# Appendix: The entropic uncertainty bound

## 1. Statement and conventions

Let $\psi$ be a wave function on $\mathbb R^d$ with $\int|\psi|^2\,d^dx=1$. Its Fourier transform is

$$\phi(k)=(2\pi)^{-d/2}\int e^{-ik\cdot x}\,\psi(x)\,d^dx ,$$

so that $\int|\phi|^2\,d^dk=1$. The densities are $\rho=|\psi|^2$ and $\kappa=|\phi|^2$, and the entropies are

$$S_r=-\int\rho\ln\rho\,d^dx,\qquad S_k=-\int\kappa\ln\kappa\,d^dk ,$$

with natural logarithms and $0\ln 0=0$. Positions are measured in a unit of length and wave vectors in its inverse. If the unit is divided by $\lambda$, $S_r$ grows by $d\ln\lambda$ and $S_k$ falls by the same amount, so the sum does not depend on the unit. The result is

$$\boxed{\,S_r+S_k\ \ge\ d\,(1+\ln\pi)\,}\tag{1}$$

Equality holds for products of real Gaussians. For $\psi\propto e^{-x^2/(2a^2)}$ with real $a>0$ in one dimension, $\rho$ and $\kappa$ are normal densities with standard deviations $a/\sqrt2$ and $1/(a\sqrt2)$. A normal density of standard deviation $\sigma$ has entropy $\tfrac12\ln(2\pi e\sigma^2)$, and the two entropies add up to $\ln(\pi e)=1+\ln\pi$. A product of $d$ such functions gives $d(1+\ln\pi)$.

Two derivations follow. The first differentiates a sharp norm inequality. The second starts from functions of a single sign and reaches the continuum through the central limit theorem.

## 2. First derivation: the sharp Hausdorff–Young inequality

**Premises.** The function $\psi$ lies in $L^2\cap L^{p_0}$ for some $1<p_0<2$, and $\rho\ln\rho$ and $\kappa\ln\kappa$ are absolutely integrable.

**The inequality.** For $1<p\le2$ and $1/p+1/q=1$, the Babenko–Beckner theorem states, in the present convention,

$$\|\phi\|_q\le C_p\,\|\psi\|_p,\qquad
C_p=\left[\left(\frac{p}{2\pi}\right)^{1/p}\left(\frac{q}{2\pi}\right)^{-1/q}\right]^{d/2}.\tag{2}$$

It applies for $p_0\le p\le2$, because $L^2\cap L^{p_0}$ is contained in each of these $L^p$. Define

$$W(p)=\ln C_p+\ln\|\psi\|_p-\ln\|\phi\|_q\ \ge 0 .$$

At $p=q=2$ the constant is $C_2=1$ and both norms are 1, hence $W(2)=0$. A function that is non-negative to the left of 2 and vanishes at 2 has a left derivative $W'(2)\le0$, provided that this derivative exists.

**Existence of the derivative.** Choose $p_0<p_1<2$. For $p_1\le p\le2$ there is a constant $c$ with

$$|\psi|^p\,\bigl|\ln|\psi|\bigr|\le c\,|\psi|^{p_0}+|\psi|^2\,\bigl|\ln|\psi|\bigr| .$$

The first term covers the points with $|\psi|\le1$, the second those with $|\psi|>1$. The right side is integrable, so dominated convergence permits differentiation under the integral. For $\phi$, let $q_0$ and $q_1$ be conjugate to $p_0$ and $p_1$. Inequality (2) puts $\phi$ in $L^{q_0}$, and for $2\le q\le q_1<q_0$

$$|\phi|^q\,\bigl|\ln|\phi|\bigr|\le |\phi|^2\,\bigl|\ln|\phi|\bigr|+c'\,|\phi|^{q_0},$$

which is integrable as well.

**The three terms.** For the position norm,

$$\frac{d}{dp}\ln\|\psi\|_p=-\frac1{p^2}\ln\int|\psi|^p+\frac1p\,\frac{\int|\psi|^p\ln|\psi|}{\int|\psi|^p}.$$

At $p=2$ the first term vanishes by normalization. Since $\ln|\psi|=\tfrac12\ln\rho$, the second equals $-S_r/4$.

Conjugacy gives $dq/dp=-q^2/p^2$, which is $-1$ at $p=2$. The same computation for $\phi$ therefore yields

$$\frac{d}{dp}\ln\|\phi\|_q\Big|_{p=2}=(-1)\left(-\frac{S_k}{4}\right)=\frac{S_k}{4}.$$

For the constant, let $u(p)=p^{-1}\ln(p/2\pi)$. Then $\ln C_p=\tfrac d2[u(p)-u(q)]$ and

$$u'(p)=\frac{1-\ln(p/2\pi)}{p^2},\qquad u'(2)=\frac{1+\ln\pi}{4}.$$

With $dq/dp=-1$ the two contributions add:

$$\frac{d}{dp}\ln C_p\Big|_{p=2}=\frac d2\cdot2u'(2)=\frac d4(1+\ln\pi).$$

**Conclusion.** Collecting the terms,

$$W'(2)=\tfrac14\left[d(1+\ln\pi)-S_r-S_k\right]\le0 ,$$

which is (1).

## 3. Second derivation: from two points to the Gaussian

**Premises.** The second moments $\langle x^2\rangle$ and $\langle k^2\rangle$ are finite. The norm inequality (2) is not used.

### Reformulation

Let $g(x)=\pi^{-d/4}e^{-x^2/2}$ and $d\mu=g^2\,d^dx$. Under $\mu$ the components of $z=\sqrt2\,x$ are independent standard normal variables. Let $h_n$ be the Hermite polynomials orthonormal for the standard normal weight. They satisfy

$$z\,h_n=\sqrt{n+1}\,h_{n+1}+\sqrt n\,h_{n-1},\qquad h_0=1 .\tag{3}$$

For a multi-index $n=(n_1,\dots,n_d)$ with $|n|=n_1+\dots+n_d$, the functions $g(x)\prod_jh_{n_j}(\sqrt2x_j)$ form a complete orthonormal set. They are eigenfunctions of the Fourier transform with eigenvalue $(-i)^{|n|}$. Write $\psi=fg$, where $f$ has Hermite coefficients $a_n$. Then $\phi=(Tf)g$, where $Tf$ has coefficients $(-i)^{|n|}a_n$.

Let $D[f]=\int|f|^2\ln|f|^2\,d\mu$. Since $-\ln g^2=x^2+\tfrac d2\ln\pi$,

$$S_r=-D[f]+\langle x^2\rangle+\tfrac d2\ln\pi,\qquad S_k=-D[Tf]+\langle k^2\rangle+\tfrac d2\ln\pi .$$

The basis functions are oscillator states, so $\langle x^2+k^2\rangle=2\langle N\rangle+d$ with $\langle N\rangle=\sum_n|n||a_n|^2$. Hence

$$S_r+S_k=d(1+\ln\pi)+2\langle N\rangle-D[f]-D[Tf],\tag{4}$$

and (1) is equivalent to

$$D[f]+D[Tf]\le2\langle N\rangle .\tag{5}$$

### One sign variable

Let $\varepsilon=\pm1$ with equal weights, $f=a+b\varepsilon$ with $|a|^2+|b|^2=1$, and $Tf=a-ib\varepsilon$. Here $\langle N\rangle=|b|^2=:\beta$, and $D$ is an average over $\varepsilon$. The squared moduli are

$$|f|^2=1+s\varepsilon,\quad |Tf|^2=1+t\varepsilon,\qquad s=2\,\mathrm{Re}(a\bar b),\quad t=-2\,\mathrm{Im}(a\bar b),$$

so $s^2+t^2=R^2$ with $R^2=4\beta(1-\beta)$. The sum $D[f]+D[Tf]$ equals $\eta(s)+\eta(t)$, where

$$\eta(s)=\tfrac12\left[(1+s)\ln(1+s)+(1-s)\ln(1-s)\right]=\sum_{m\ge1}\frac{s^{2m}}{2m(2m-1)} .$$

All coefficients are positive, so $\eta$ is a convex function of $s^2$ that vanishes at zero. Therefore $\eta(s)+\eta(t)\le\eta(R)$. Compare this with

$$1-\sqrt{1-R^2}=\sum_{m\ge1}\binom{2m}{m}\frac{R^{2m}}{4^m(2m-1)} .$$

The coefficients of the second series are at least as large as those of the first, because

$$\frac1{4^m}\binom{2m}{m}=\prod_{j=1}^m\frac{2j-1}{2j}=\frac1{2m}\prod_{j=1}^{m-1}\frac{2j+1}{2j}\ \ge\ \frac1{2m}.$$

Since $\sqrt{1-R^2}=|1-2\beta|$, it follows that $\eta(R)\le1-|1-2\beta|\le2\beta$. This is (5) for one sign.

The sum $D[f]+D[Tf]$ for one sign is compared with its bound $2\beta$ in two cases: $t=0$, where the sum equals $\eta(R)$, and $s=t$, where it equals $2\eta(R/\sqrt2)$. Both curves start out along the bound at small $\beta$, then stay below it and return to zero at $\beta=1$, while the bound keeps rising. Between the ends, the curve for $s=t$ lies below the one for $t=0$, as the convexity of $\eta$ in $s^2$ requires.

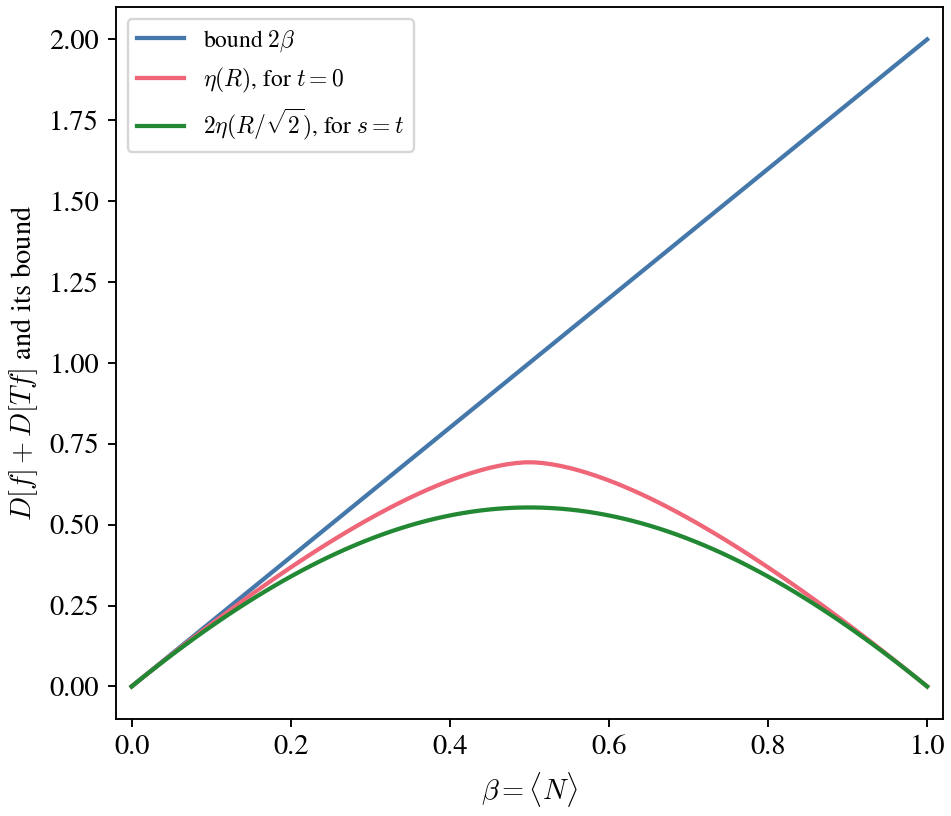

### Many sign variables

For several signs, expand $f=\sum_Aa_A\varepsilon_A$ in the products $\varepsilon_A=\prod_{j\in A}\varepsilon_j$. Let $T$ multiply $a_A$ by $(-i)^{|A|}$, and let $\langle N\rangle=\sum_A|A||a_A|^2$. Split the signs into two groups for which (5) holds separately. Then $T=T_1T_2$ and $N=N_1+N_2$. Let $E$ denote the uniform average, $E_1$ and $E_2$ the averages over one group, and set

$$F=|f|^2,\qquad M=|T_2f|^2,\qquad G=|T_1T_2f|^2 .$$

Since $T_2$ is unitary, $F$ and $M$ have the same average $w=E_2F=E_2M$ over the second group. Since $T_1$ is unitary, $v=E_1M=E_1G$. For each value of the first group with $w>0$, apply (5) to $f/\sqrt w$ as a function of the second group, multiply by $w$ and average:

$$E[F\ln F]+E[M\ln M]-2E[w\ln w]\le2\langle N_2\rangle .$$

For each value of the second group with $v>0$, apply (5) to $T_2f/\sqrt v$ as a function of the first group. Because $N_1$ commutes with $T_2$,

$$E[M\ln M]+E[G\ln G]-2E[v\ln v]\le2\langle N_1\rangle .$$

Adding the two lines gives

$$E[F\ln F]+E[G\ln G]\le2\langle N\rangle-2E\!\left[M\ln\frac{M}{wv}\right].$$

The last average is the relative entropy of $M$ with respect to the normalized density $wv$, which is non-negative by Jensen's inequality. Induction proves (5) for any finite number of signs.

### The Gaussian limit

Take $d$ groups of $L$ signs. In one group let $e_k=\sum_{|A|=k}\varepsilon_A$, $s_L=e_1/\sqrt L$ and $q_k=e_k/\sqrt{\binom Lk}$. The $q_k$ are orthonormal. Multiplying $\varepsilon_A$ by $\varepsilon_j$ adds $j$ to $A$ or removes it, and counting the ways gives

$$e_1e_k=(k+1)e_{k+1}+(L-k+1)e_{k-1}.$$

After normalization,

$$s_Lq_k=\sqrt{\frac{(k+1)(L-k)}{L}}\;q_{k+1}+\sqrt{\frac{k(L-k+1)}{L}}\;q_{k-1}.$$

For fixed $k$ and $L\to\infty$ this becomes (3). Each $q_k$ is thus a polynomial in $s_L$ whose coefficients converge to those of $h_k$.

Let $f$ be a normalized polynomial with Hermite coefficients $a_n$, and let $f_L=\sum_na_n\prod_jq_{n_j}$, with the $j$-th factor taken in the $j$-th group. The function $f_L$ is normalized, $Tf_L$ has coefficients $(-i)^{|n|}a_n$, and $\langle N\rangle=\sum_n|n||a_n|^2$ for every $L$ that exceeds the degree. So (5) holds for $f_L$. By the central limit theorem the $d$ variables $s_L$ converge in distribution to independent standard normal variables. Their moments are bounded uniformly in $L$, because

$$E\,e^{\tau s_L}=\cosh^L(\tau/\sqrt L)\le e^{\tau^2/2}.$$

With $|u\ln u|\le1+u^2$ for $u\ge0$, the averages of $|f_L|^2\ln|f_L|^2$ and $|Tf_L|^2\ln|Tf_L|^2$ converge to $D[f]$ and $D[Tf]$. This proves (5) for polynomials.

For general $f$, truncate the Hermite series at $|n|\le K$ and normalize. As $K\to\infty$ the truncated functions and their transforms converge in $L^2(\mu)$, and almost everywhere along a subsequence. Their $\langle N\rangle$ converges to that of $f$, which is finite by the premises. Since $u\ln u+1/e\ge0$, Fatou's lemma shows that $D[f]+D[Tf]$ is at most the lower limit of the truncated sums, hence at most $2\langle N\rangle$. With (4) this is (1).

## 4. Consequences

### The variance bound

Let $d=1$ and let $\Delta x$, $\Delta k$ be the standard deviations, assumed finite. The relative entropy of $\rho$ with respect to the normal density of equal mean and variance is non-negative, which gives $S_r\le\tfrac12\ln(2\pi e\,\Delta x^2)$. The same holds for $S_k$. Together with (1),

$$1+\ln\pi\le S_r+S_k\le1+\ln(2\pi\,\Delta x\,\Delta k),\tag{6}$$

and therefore $\Delta x\,\Delta k\ge\tfrac12$.

### Excited levels of a parabolic channel

Consider a model electron confined across a semiconductor channel by a parabolic potential, with an assumed effective mass of 0.2 electron masses and an assumed level spacing $\hbar\omega$ of 10 meV. The oscillator length $\ell=\sqrt{\hbar/(m\omega)}$ is 6.17 nm. In units of $\ell$, the densities $\rho_n$ and $\kappa_n$ of level $n$ are the same function,

$$\rho_n(y)=\frac{H_n(y)^2e^{-y^2}}{2^nn!\sqrt\pi},$$

where $H_n$ is the physicists' Hermite polynomial. With $S_n=-\int\rho_n\ln\rho_n\,dy$, the entropies in units of nm and nm$^{-1}$ are $S_r=S_n+\ln(\ell/\mathrm{nm})$ and $S_k=S_n-\ln(\ell/\mathrm{nm})$. Their sum $2S_n$ contains neither the mass nor the level spacing. Since $\Delta x\,\Delta k=n+\tfrac12$, the upper limit in (6) is $1+\ln[(2n+1)\pi]$.

| $n$ | $S_r$ | $S_k$ | $S_r+S_k$ | upper limit in (6) |
|---|---|---|---|---|
| 0 | 2.89 | −0.748 | 2.145 | 2.145 |
| 1 | 3.16 | −0.477 | 2.685 | 3.243 |
| 2 | 3.32 | −0.321 | 2.997 | 3.754 |
| 3 | 3.43 | −0.210 | 3.219 | 4.091 |

The ground level saturates (1). The sum rises from each listed level to the next, and for the three excited levels it lies strictly between the two limits in (6).

For $n=1$ the integral has a closed form. With $\rho_1=2y^2e^{-y^2}/\sqrt\pi$, the averages are $\langle y^2\rangle=\tfrac32$ and $\langle\ln y^2\rangle=2-\gamma-2\ln2$, where $\gamma$ is Euler's constant. Hence

$$S_1=\ln2+\tfrac12\ln\pi+\gamma-\tfrac12 .$$

### The hydrogenic 1s state

For one electron in the Coulomb field of a fixed nucleus of charge number $Z$, without relativistic terms, take $a_0/Z$ as the unit of length. Then $\psi=\pi^{-1/2}e^{-r}$ for every $Z$, and $\langle r\rangle=\tfrac32$ gives $S_r=\ln\pi+2\langle r\rangle=3+\ln\pi$. The transform yields

$$\kappa(k)=\frac{8}{\pi^2(1+k^2)^4}.$$

The integral $I(\nu)=\int_0^\infty k^2(1+k^2)^{-\nu}dk$ is proportional to $\Gamma(\nu-\tfrac32)/\Gamma(\nu)$. Its logarithmic derivative at $\nu=4$ gives

$$\langle\ln(1+k^2)\rangle=\frac{\Gamma'(4)}{\Gamma(4)}-\frac{\Gamma'(5/2)}{\Gamma(5/2)}=2\ln2-\tfrac56 ,$$

so that

$$S_k=-\ln\frac8{\pi^2}+4\left(2\ln2-\tfrac56\right)=5\ln2+2\ln\pi-\tfrac{10}3 .$$

The sum $S_r+S_k$ is 6.567 for any $Z$, against the bound $3(1+\ln\pi)$ of 6.434.

## 5. What each route assumes

**First derivation.** It takes the Babenko–Beckner theorem with its sharp constant as given. It requires $\psi\in L^2\cap L^{p_0}$ for some $1<p_0<2$ and absolutely integrable $\rho\ln\rho$ and $\kappa\ln\kappa$. Second moments do not enter.

**Second derivation.** It takes as given the completeness of the Hermite functions, their Fourier eigenvalues and the central limit theorem. It requires finite $\langle x^2\rangle$ and $\langle k^2\rangle$. The finiteness of the entropies then follows: both $D[f]$ and $D[Tf]$ are non-negative by Jensen's inequality, and (5) bounds their sum.

**Relation of the premises.** The premises of the second route imply those of the first. For $1<p<2$, Hölder's inequality gives

$$\int|\psi|^p\,d^dx\le\left[\int(1+x^2)|\psi|^2\,d^dx\right]^{p/2}\left[\int(1+x^2)^{-p/(2-p)}\,d^dx\right]^{1-p/2},$$

and the last integral converges for $p>2d/(d+2)$, a limit below 2. The converse implication fails. For $d=1$ and $\psi=1$ on an interval of unit length, zero elsewhere, the momentum density is

$$\kappa(k)=\frac{2\sin^2(k/2)}{\pi k^2}.$$

Here $\langle k^2\rangle$ diverges, while $\psi$ lies in every $L^p$ and $\kappa\ln\kappa$ is absolutely integrable. The first derivation covers this state under its stated premises, and the second does not.